Border traps in a SiC accumulation capacitor: a wrong derivation and its repair

Border traps are oxide traps that exchange electrons with the semiconductor by tunnelling. The first attempt below is wrong: it omits the oxide between the traps and the interface, and so underestimates the loss at the gate.

Model and conventions

A 4H-SiC capacitor with a nitrided oxide of thickness t_ox = 8 nm and permittivity ε is held in accumulation at 100 K. The accumulation layer is a lossless capacitance C_s without series resistance. Capacitances and conductances are per area. Define C_ox = ε/t_ox, d = ε/C_s and L = t_ox + d. For a signal exp(iωt) with ω = 2πf, the admittance is iωC*, where C* = C − iG/ω.

The trap density N_bt per volume and energy is uniform. Traps at distance x from the interface relax with τ = τ₀ exp(x/λ), where λ is the tunnelling length. The thermal window −∂f_FD/∂E of the Fermi function integrates to one, so a slice dx has the complex capacitance g dx/(1 + iωτ). Here g = q²N_bt and q is the elementary charge. The probed depth, where ωτ = 1, is

x_p = λ ln(1/(ωτ₀)).

We take ωτ₀ ≪ 1 and ωτ(t_ox) ≫ 1. We work to first order in g, with η = g x_p(x_p + d)/ε ≪ 1.

The assumed parameters at this temperature are ε = 3.9 ε₀, C_s = 4 µF/cm², τ₀ = 0.1 ns, λ = 0.1 nm and N_bt = 2 × 10¹⁸ cm⁻³ eV⁻¹. They give d = 0.863 nm. All numerical results belong to this model.

With u = (x − x_p)/λ, so that ωτ = exp(u),

−Im[1/(1 + iωτ)] = 1/(2 cosh u),
∂Re[1/(1 + iωτ)]/∂ln ω = −1/(2 cosh²u).   (1)

The two frequency premises let us extend integrals of these kernels over all u. The integrals of 1/(2 cosh u) and 1/(2 cosh²u) are π/2 and 1. With a factor u they vanish, and with a factor u² they are π³/8 and π²/12.

The wrong attempt

Add all slices and connect them in parallel with C_s:

C_bt* = ∫ g dx/(1 + iωτ), from 0 to t_ox,
1/C* = 1/C_ox + 1/(C_s + C_bt*).   (2, wrong here)

The kernels (1) give a logarithmic dispersion and a flat loss:

dC_bt/d ln ω = −q²N_bt λ,
G_bt/ω = (π/2) q²N_bt λ.   (3)

To first order, (2) reads C* = ε/L + (d/L)² C_bt*. At the gate, therefore,

dC/d ln ω = −gλ d²/L²,
G/ω = (π/2) gλ d²/L².   (4, wrong here)

The wrong answer is a loss of 47.8 pF/cm² at every frequency within the premises.

The symptom

Let C_s grow without bound, so that d → 0. Equation (4) says that the traps disappear from the gate admittance. Yet the oxide still carries the signal field, and the potential at depth x swings by the fraction x/t_ox of the gate signal. Trap levels there move against the Fermi level of the accumulation layer, so the traps charge and dissipate. A zero loss contradicts this.

The faulty line

Line (2) gives every slice the potential swing of the interface, the fraction d/L of the gate signal. A slice at depth x sees (x + d)/L, because the distributed oxide capacitance lies between it and the interface. At 1 kHz the probed depth is 18 percent of the oxide thickness and 1.7 times d, so x cannot be dropped.

The mended derivation

Place one thin sheet of traps, of complex capacitance c, at depth x. It is in parallel with ε/(x + d), and the pair is in series with the remaining oxide, ε/(t_ox − x):

1/C* = (t_ox − x)/ε + 1/[c + ε/(x + d)].

Expanding in c gives C* = ε/L + c(x + d)²/L². First-order contributions add, so

C* = ε/L + (g/L²) ∫ (x + d)² dx/(1 + iωτ), from 0 to t_ox.   (5)

Substitute x + d = x_p + d + λu and use the integrals of the kernels (1):

dC/d ln ω = −(gλ/L²) [(x_p + d)² + π²λ²/12],
G/ω = (π/2)(gλ/L²) [(x_p + d)² + π²λ²/4].   (6)

Both remain finite as d → 0, which removes the symptom.

For x_p ≪ d and λ ≪ d, each bracket tends to d², and (6) reduces to (4). The logarithmic dispersion and flat loss (3) thus hold for shallow probing in this sense: x_p ≪ ε/C_s. Since d is smaller than t_ox here, this condition is stricter than x_p ≪ t_ox.

The size of the error

The mended loss exceeds the wrong one by the factor

R = (1 + x_p/d)² + (πλ/(2d))².

f (kHz) | x_p (nm) | wrong G/ω (pF/cm²) | mended G/ω (pF/cm²) | R
1 | 1.43 | 47.8 | 338 | 7.08
30 | 1.09 | 47.8 | 246 | 5.14
1000 | 0.737 | 47.8 | 166 | 3.47

Across the table, η is at most 0.030 and ωτ₀ at most 6.3 × 10⁻⁴. At 1 kHz the capacitance falls by 214 pF/cm² per unit of ln ω, against the wrong 30.4 pF/cm².

Reading the gate loss with (4) returns R N_bt in place of N_bt: 6.94 × 10¹⁸ cm⁻³ eV⁻¹ at 1000 kHz and 1.42 × 10¹⁹ cm⁻³ eV⁻¹ at 1 kHz. Uniform traps then appear to become denser with depth.

The plot below shows the gate loss G/ω from (4) and (6) against frequency on logarithmic axes, for t_ox = 8 nm and the assumed parameters, with a uniform N_bt = 2 × 10¹⁸ cm⁻³ eV⁻¹. The wrong loss is flat at 47.8 pF/cm², whereas the mended loss rises toward low frequency, where the probed traps lie deeper and see a larger share of the gate signal. The gap between the curves is the factor R, which grows from 3.47 at 1000 kHz to 7.08 at 1 kHz.

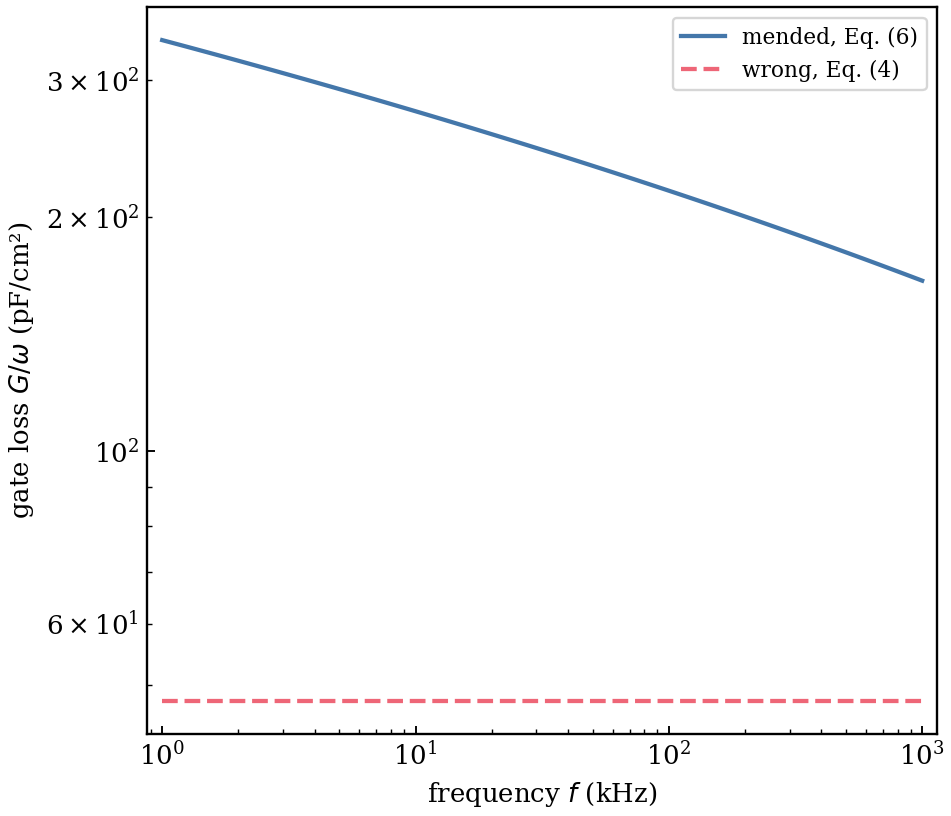

The ratio of loss to slope hardly exposes the mistake: from (6), its magnitude departs from π/2 by at most 0.64 percent in the table. Nor does a thicker oxide remove the error, because R does not contain t_ox.